The quantum capacitance per length of a wire, $C_Q=e^2\,\partial n/\partial\mu$, counts the electrons that enter when the chemical potential $\mu$ rises slightly ($n$ is the electron density per length). We calculate it for independent electrons in one parabolic subband with a sharp edge $E_1$. At temperature $T$, electrons enter through a thermal window centred on $\mu$, so $C_Q$ is $e^2$ times the density of states $D$ averaged over that window.

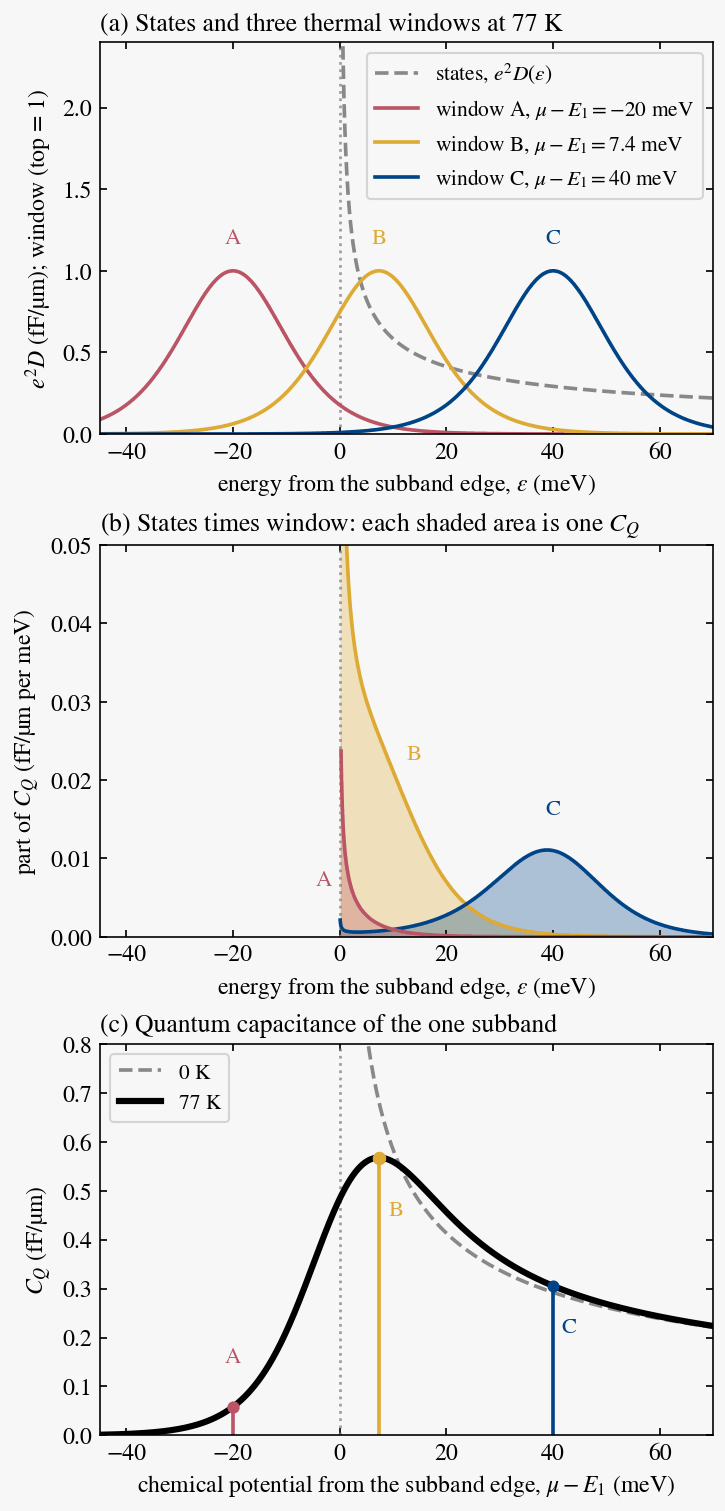

**Figure 1.** Quantum capacitance of a model wire subband (mass 0.05 free-electron masses, two spins, one valley). (a) Density of states (dashed) and thermal windows at 77 K for three chemical potentials, each scaled to a maximum of 1. (b) Product of states and window, with the window normalized to unit area. (c) $C_Q$ at 77 K and 0 K; the stems give the areas A–C from (b). Dotted lines mark the subband edge.

Window C lies almost wholly above the edge, where $D$ varies slowly, and its product in Fig. 1b nearly keeps the window's shape. The area of such a hump is about its height times $4k_BT=26.5$ meV, where $k_B$ is Boltzmann's constant. With the height read from Fig. 1b, this reproduces stem C in Fig. 1c to about 5%.

Window B gives the largest capacitance, although a fraction $1/(1+e^{1.109})\approx 0.25$ of its area lies below the edge and finds no states. Its product has no hump at 7.4 meV; it falls steadily from the edge. Raising $\mu$ further would bring more of the window above the edge, but would weaken its overlap with the dense states there. The peak marks the balance.

The same competition explains where the two curves in Fig. 1c cross. Between the edge and the crossing, the empty part of the window keeps the 77 K curve below the 0 K one. Beyond it, the upward curvature of $D$ prevails: the window gains more from the denser states below $\mu$ than it loses to the sparser ones above, and warming slightly raises $C_Q$.